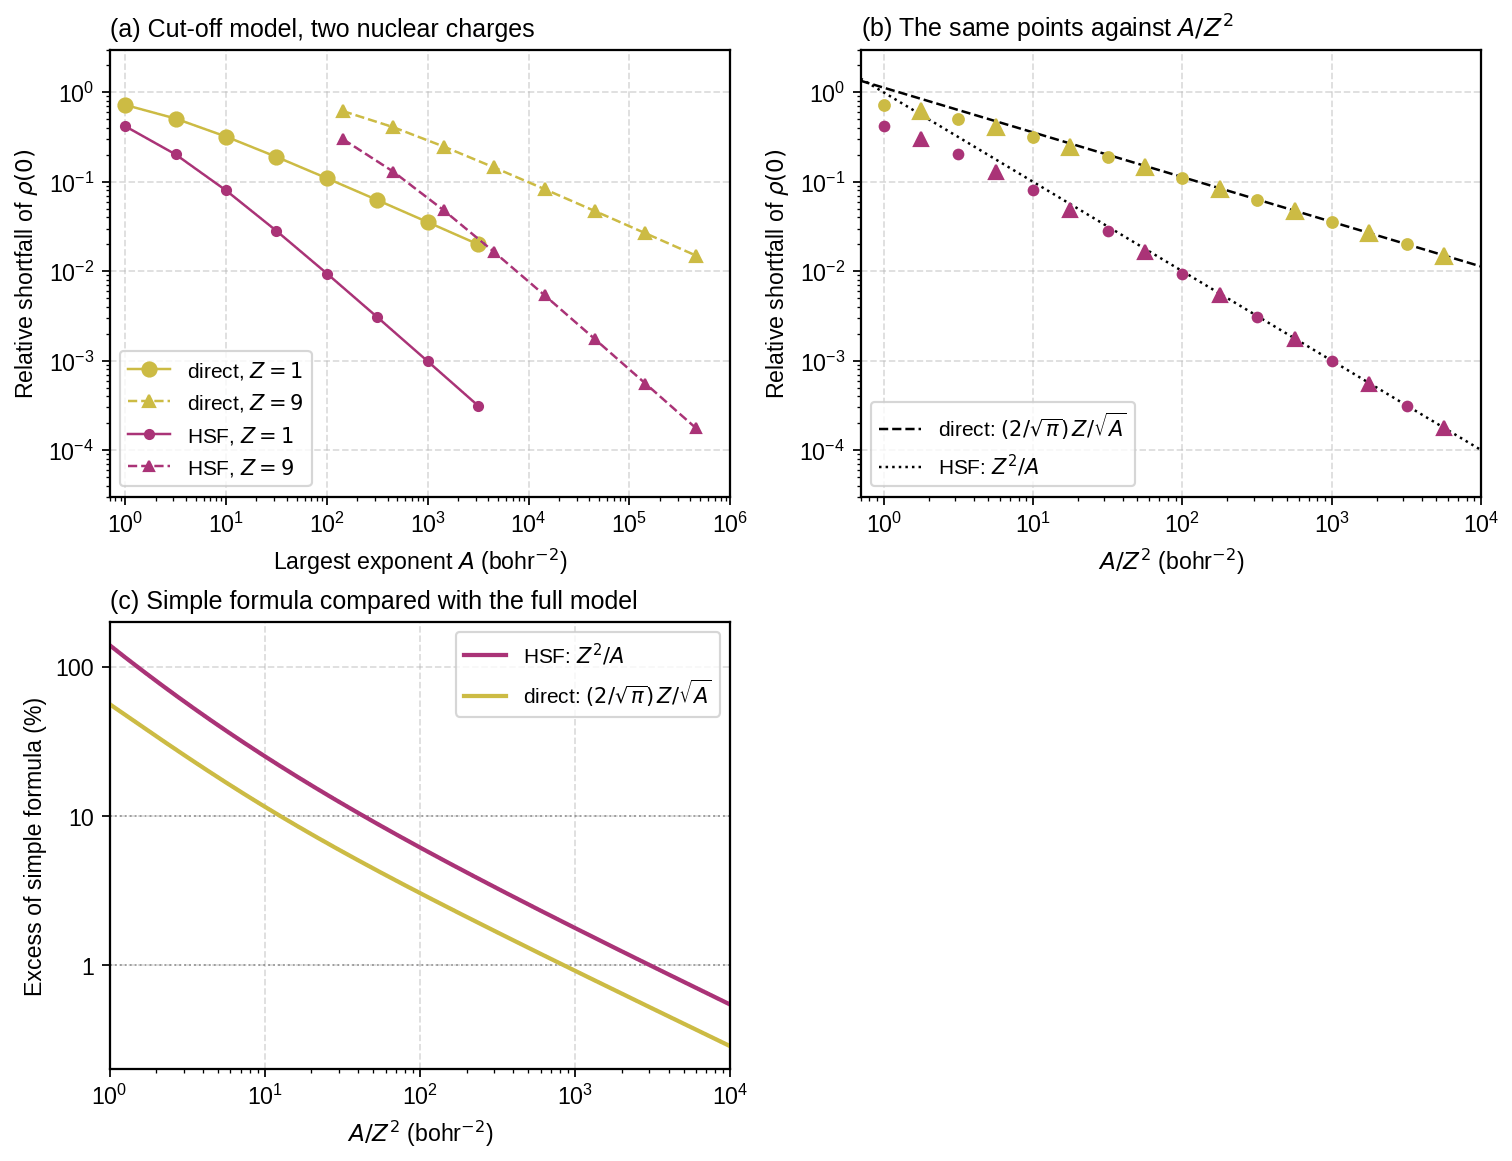

The higher magenta curve in (c) doesn't mean that the Hiller–Sucher–Feinberg (HSF) density is worse. Panel (c) shows how far each simple formula overestimates the shortfall of $\rho(0)$, the electron density at the nucleus. The shortfall itself is in (b).

Compare them at $A/Z^2=100$ bohr$^{-2}$, where $A$ is the largest Gaussian exponent and $Z$ the nuclear charge. The HSF formula gives 0.010. Panel (c) puts this about 6% too high, so the shortfall is $0.010/1.06\approx0.0094$. The direct formula is only about 3% too high, but the yellow points in (b) show which density you'd rather have.

For the range, follow the magenta curve in (c) to the dotted lines. The HSF formula is good to 10% from just above $A/Z^2=40$ bohr$^{-2}$, and to 1% from about 3000, up to the plotted limit of $10^4$. For $Z=9$, the 1% range therefore starts near $A=81\times3000\approx2.4\times10^5$ bohr$^{-2}$. The yellow crossings give the direct formula's limits, each lower by a factor between 3 and 4.

These prefactors belong to this one-electron model, an exact 1s state written as a continuous sum of Gaussians and cut off at $A$. A discrete, optimised basis needs its own.